Short-range order and the residual resistivity of a binary solid solution

Annealing can change which atoms sit next to each other without changing the composition. This guide derives the resulting change of the residual resistivity. At each "Predict" line, cover the text below it and answer before reading on.

The target is

ρ/ρ_random = 1 + Σ_i z_i α_i Y_i,

where i = 1, 2, … labels the shells of sites around a given site, z_i is the number of sites in shell i, α_i is its Warren–Cowley parameter, and Y_i is an average of sin(qR_i)/(qR_i) whose weight is to be found.

1. PREMISES AND CONVENTIONS

(a) N atoms of kinds A and B occupy the sites R_j of an undistorted lattice with cubic point symmetry, in a volume Ω with periodic boundaries. The atomic fraction of B is x. A shell is a set of symmetry-equivalent sites at distance R_i.

(b) The conduction electrons are free electrons of mass m and charge −e in the average potential of the alloy. They fill a Fermi sphere of radius k_F, and the temperature is low enough that −∂f₀/∂ε acts as a delta function at the Fermi energy.

(c) Replacing an A atom by a B atom adds the spherically symmetric, spin-independent potential ΔV(r). Its Fourier transform ΔV(q) = ∫ ΔV(r) exp(−iq·r) d³r is real, depends on q = |q|, is continuous, and is not identically zero for 0 ≤ q ≤ 2k_F.

(d) Scattering is weak: Fermi's golden rule and the linearised Boltzmann equation apply, and the squared matrix element is replaced by its average over atomic configurations. Static disorder is the sole source of scattering.

(e) The correlations reach finitely many shells, and the α_i are small. The result is sought to first order in them. The random reference alloy has the same x, k_F, volume and ΔV, but α_i = 0 for every i ≥ 1.

2. FROM ATOMIC NEIGHBOURS TO CORRELATIONS

Let s_j = 1 if site j holds B and s_j = 0 if it holds A. Let P_i be the probability that a site in shell i around a B atom holds A. The Warren–Cowley parameter is defined by

α_i = 1 − P_i/(1 − x).

A negative α_i means more unlike pairs than in the random alloy.

Predict: what is the average of (s_j − x)(s_l − x) for two sites separated by a vector of shell i?

The probability that both sites hold B is x(1 − P_i), so

⟨s_j s_l⟩ = x[1 − (1 − x)(1 − α_i)] = x² + x(1 − x)α_i.

Subtracting ⟨s_j⟩⟨s_l⟩ = x² gives

⟨(s_j − x)(s_l − x)⟩ = x(1 − x)α_i.

For j = l the average is x − x² = x(1 − x). The same formula therefore covers the site itself if α₀ = 1.

3. THE SCATTERING PROBABILITY

The deviation from the average potential is

U(r) = Σ_j (s_j − x) ΔV(r − R_j).

Between normalised plane waves k and k′, with q = k′ − k, its matrix element is

⟨k′|U|k⟩ = (1/Ω) ΔV(q) Σ_j (s_j − x) exp(−iq·R_j).

Squaring, averaging and using the result of section 2 gives

⟨|⟨k′|U|k⟩|²⟩ = (N/Ω²) x(1 − x) |ΔV(q)|² S(q),

S(q) = 1 + Σ_i α_i Σ_{R in shell i} cos(q·R).

The sine terms cancel because each shell contains −R with R. The golden rule then gives the rate

W(k,k′) = (2π/ħ)(N/Ω²) x(1 − x) |ΔV(q)|² S(q) δ(ε_k − ε_k′).

The random alloy has S = 1. Call its rate W₀, and write W = W₀ + W₁, where W₁ contains S − 1 and is linear in the α_i.

4. THE CONDUCTIVITY AS AN INVERSE OPERATOR

In a field E, write f = f₀ + (−∂f₀/∂ε)φ. Scattering is elastic and W is symmetric in k and k′, so the Boltzmann equation becomes

e E·v_k = −(Lφ)(k), with (Lφ)(k) = Σ_k′ W(k,k′)[φ(k) − φ(k′)].

The sum runs over states of one spin. Let ⟨φ,ψ⟩ denote the average of φψ over the Fermi sphere, and let g be the density of states per volume at the Fermi energy for both spins. Solving for φ and inserting it into the current density gives

σ = e² g ⟨v_x, L⁻¹ v_x⟩.

The inverse is taken on functions whose average over the sphere is zero; v_x is one of them.

Predict: S(q) depends on direction, so v_x need not be an eigenfunction of L. Does that prevent a first-order result?

It does not. Split L = L₀ + L₁ in the same way as W. The operator L₀ is invariant under rotations, so v_x is its eigenfunction:

L₀ v_x = v_x/τ₀, 1/τ₀ = Σ_k′ W₀(k,k′)(1 − cos θ),

with θ the angle between k and k′. For small L₁,

L⁻¹ = L₀⁻¹ − L₀⁻¹ L₁ L₀⁻¹ + second order.

L₀ is symmetric, so each L₀⁻¹ next to a v_x can be replaced by τ₀:

σ = e² g [τ₀⟨v_x, v_x⟩ − τ₀²⟨v_x, L₁v_x⟩] + second order.

Taking the reciprocal, with ρ_random = 1/(e² g τ₀⟨v_x, v_x⟩), yields

ρ/ρ_random = 1 + τ₀⟨v_x, L₁v_x⟩/⟨v_x, v_x⟩ + second order.

Since ⟨v_x, v_x⟩/τ₀ = ⟨v_x, L₀v_x⟩, this is

ρ/ρ_random = 1 + ⟨v_x, L₁v_x⟩/⟨v_x, L₀v_x⟩ + second order.

The distortion of φ away from the shape v_x enters at second order.

5. WHERE THE WEIGHT q³ COMES FROM

Because W is symmetric, exchanging k and k′ and taking half the sum of both forms gives

⟨v_x, Lv_x⟩ = ½ ⟨Σ_k′ W(k,k′)[v_x(k) − v_x(k′)]²⟩_k.

Cubic symmetry makes the x, y and z versions equal. Each is one third of their sum, and v = ħk/m turns that sum into a square of q:

⟨v_x, Lv_x⟩ = (ħ²/6m²) ⟨Σ_k′ W(k,k′) q²⟩_k.

The same identity holds for L₀ and L₁ separately. Common factors cancel in the ratio, leaving

ρ/ρ_random = 1 + ⟨⟨q²|ΔV(q)|²[S(q) − 1]⟩⟩ / ⟨⟨q²|ΔV(q)|²⟩⟩,

where the double brackets average k and k′ independently over the Fermi sphere.

Predict: one power of q is still missing from q³. Which step supplies it?

The change of variable from angle to q does. On the sphere,

q² = 2k_F²(1 − cos θ), hence sin θ dθ = q dq/k_F².

The uniform average over angle, ½ sin θ dθ, becomes q dq/(2k_F²), with q running from 0 to 2k_F. The factor q² from the velocity change and the factor q from the measure combine to q³.

The direction of q remains. Rotating k and k′ together leaves the double average unchanged, so at fixed q all directions of q are equally likely. With t the cosine of the angle between q and R,

½ ∫₋₁¹ cos(qRt) dt = sin(qR)/(qR).

Each of the z_i sites in shell i contributes this same value. Therefore, to first order in the α_i,

ρ/ρ_random = 1 + Σ_i z_i α_i Y_i,

Y_i = ∫₀^{2k_F} q³|ΔV(q)|² [sin(qR_i)/(qR_i)] dq / ∫₀^{2k_F} q³|ΔV(q)|² dq.

The site itself, α₀ = 1, supplies the leading 1, so the sum starts at i = 1.

6. THE NORDHEIM FACTOR

The reference resistivity follows from the same variables. The density of states is g = mk_F/(π²ħ²), and a sum over k′ of one spin contains g/2 per volume. Thus

1/τ₀ = (2π/ħ)(N/Ω) x(1 − x)(g/2) · [1/(4k_F⁴)] ∫₀^{2k_F} q³|ΔV(q)|² dq.

With ρ_random = m/(ne²τ₀) and electron density n = k_F³/(3π²),

ρ_random = [3πm²/(4ħ³e²k_F⁶)] (N/Ω) x(1 − x) ∫₀^{2k_F} q³|ΔV(q)|² dq.

At fixed k_F, N/Ω and ΔV this is Nordheim's rule, ρ_random ∝ x(1 − x). Short-range order multiplies it by the factor of section 5.

7. THE SIGN OF THE SECOND-ORDER TERM

Predict: if the α_i are not infinitesimal, does the first-order formula lie above or below the resistivity given by the full operator L?

Suppose L is positive definite on functions of zero average. The Cauchy–Schwarz inequality, applied to L^{1/2}v_x and L^{−1/2}v_x, gives

⟨v_x, v_x⟩² ≤ ⟨v_x, Lv_x⟩⟨v_x, L⁻¹v_x⟩.

Inserting this into σ = e²g⟨v_x, L⁻¹v_x⟩ gives

ρ ≤ ⟨v_x, Lv_x⟩/(e²g⟨v_x, v_x⟩²) = ρ_random(1 + Σ_i z_i α_i Y_i).

The first-order formula is thus an upper bound on the Boltzmann resistivity under premises (a) to (d).

8. A CLOSED FORM FOR A CONTACT POTENTIAL

Let ΔV(q) be constant between 0 and 2k_F. It then cancels from Y. With y = k_F R,

Y = [4/(2y)⁴] ∫₀^{2y} u² sin u du.

Predict: can Y be negative, although its weight q³ is positive?

A second route makes the sign visible. Because q² = 2k_F²(1 − k̂·k̂′), and the double average of 1 − k̂·k̂′ is 1,

Y = ⟨⟨(1 − k̂·k̂′) exp(ik·R) exp(−ik′·R)⟩⟩.

The averages over k and k′ now factorise. The two that are needed are

⟨exp(ik·R)⟩ = sin y/y,
⟨k̂ exp(ik·R)⟩ = i(R/R)(sin y/y² − cos y/y),

where R/R in the second line is the unit vector along R. Multiplying each average by its complex conjugate gives

Y = (sin y/y)² − (sin y/y² − cos y/y)².

Carrying out the integral over u gives the same function. Y is negative whenever the second square exceeds the first. In that case a preference for unlike neighbours, α < 0, raises the resistivity.

The plot below shows Y against y = k_F R for constant ΔV(q). Y first turns negative at y = 2.04, then keeps changing sign as y grows, with ever smaller swings. The same preference for unlike neighbours can therefore raise or lower the resistivity, depending on where k_F R falls.

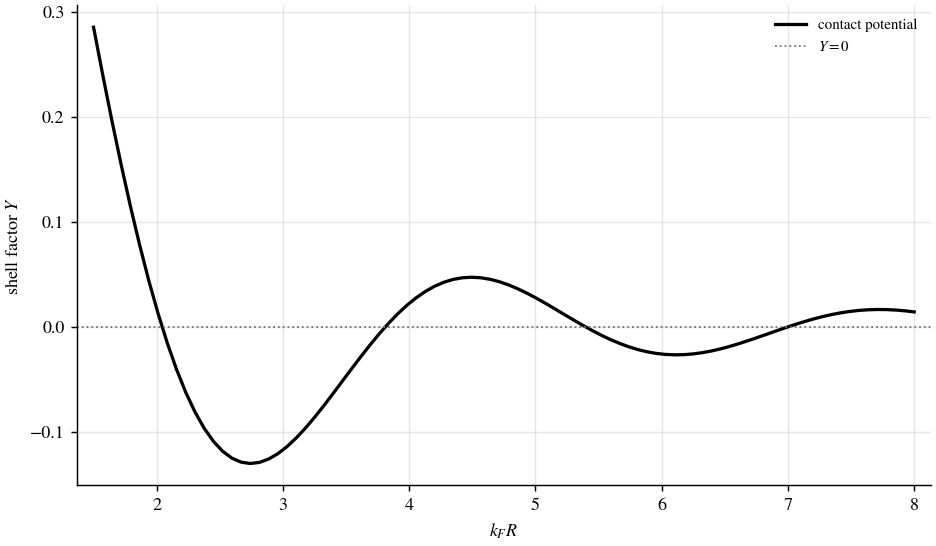

9. NUMERICAL ILLUSTRATION: A MODEL OF AN ANNEALED Au–Pd SOLID SOLUTION

Take a model fcc alloy in which A stands for Au and B for Pd, with x = 0.5. The following parameters are assumed, so the results belong to the model:

Lattice parameter: a = 0.4 nm.
Conduction electrons per atom: Z = 1.
Contact potential: ΔV(q) = wΩ_a, with w = 1 eV and atomic volume Ω_a = a³/4.
Order after annealing: α₁ = −0.05, α₂ = 0.03, and zero for all further shells.
Reference state before annealing: random.

Step 1: the Fermi sphere. There are 4Z electrons in each cubic cell, so

k_F = (12π²Z)^{1/3}/a = 12.3 nm⁻¹.

Step 2: the random alloy. For constant ΔV(q) the integral in section 6 equals 4k_F⁴w²Ω_a², and N/Ω = 1/Ω_a. Hence

ρ_random = 3πm²Ω_a w² x(1 − x)/(ħ³e²k_F²) = 177 nΩ m.

The mean free path ℓ = ħk_Fτ₀/m gives k_Fℓ = 56.0. This exceeds 10, in keeping with the premise of weak scattering.

Step 3: the assumed order parameters. An average of a square cannot be negative, so S(q) must not be. Put X = cos(q_x a/2), and define Y′ and Z′ likewise for the y and z axes. Summing the cosines over the two shells gives

S = 1 + 4α₁(XY′ + Y′Z′ + Z′X) + α₂[4(X² + Y′² + Z′²) − 6].

The sum of products is at most the sum of squares, which is at most 3. For α₁ < 0 < α₂ < |α₁| it follows that S ≥ 1 + 12α₁ + 6α₂ = 0.580. This is positive. With a constant nonzero ΔV(q), all rates between states on the Fermi sphere are then positive, L is positive definite on functions of zero average, and the bound of section 7 applies.

Predict: the nearest neighbours now favour unlike pairs. Will the resistivity fall or rise?

Step 4: the shell factors.

Shell 1: z₁ = 12, R₁ = a/√2, k_FR₁ = 3.47, Y₁ = −0.0515.
Shell 2: z₂ = 6, R₂ = a, k_FR₂ = 4.91, Y₂ = 0.0333.

Y₁ is negative and Y₂ is positive. Each has the sign of its own α, so both shells raise the resistivity:

z₁α₁Y₁ = 0.0309,
z₂α₂Y₂ = 0.00600.

Step 5: the annealed alloy.

ρ/ρ_random = 1 + z₁α₁Y₁ + z₂α₂Y₂ = 1.037,

ρ = 183 nΩ m.

In this model, annealing at fixed composition raises the residual resistivity by 3.69 percent to first order in the order parameters, and by section 7 the rise given by the full Boltzmann equation is no larger.